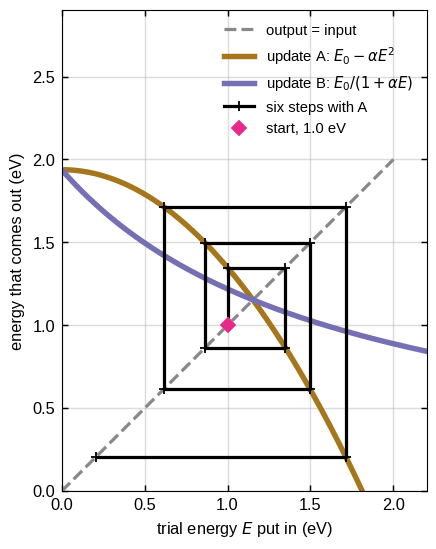

**1. The curves come from the fourth-lowest level of a hard-walled, germanium-like film, with $E_0$ its parabolic energy and $\alpha=0.59\ \mathrm{eV^{-1}}$ the non-parabolicity. What do both updates seek?**

The root of $E(1+\alpha E)=E_0$. It lies where both coloured curves meet the dashed line; call it $E^*$. It is above 1 eV, outside the valley model's range, so what follows tests the algorithm, not germanium.

**2. The black path spirals away from $E^*$. Either the start was too distant, or $E^*$ itself repels. Which calculation decides?**

Find $E^*$ precisely by bisection, then restart A only 0.01 eV above it. If distance was to blame, the error shrinks; if $E^*$ repels, it grows.

**3. What does the figure predict for that run?**

Near the crossing, each step multiplies the error by the olive curve's slope, $-2\alpha E^*$. Your reading of $E^*$ gives about $-1.4$: the error changes sign and grows. The crossing repels even close starts.

**4. Feeding back the average of A's input and output makes the run from 1.0 eV converge. Could that success replace the close restart?**

No. The root stays put, but the local factor becomes $(1-1.4)/2=-0.2$, so $E^*$ now attracts. Averaging can also rescue starts too distant for plain A, so both explanations allow success. Only the restart separates them.

Time and hardware: a run of the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
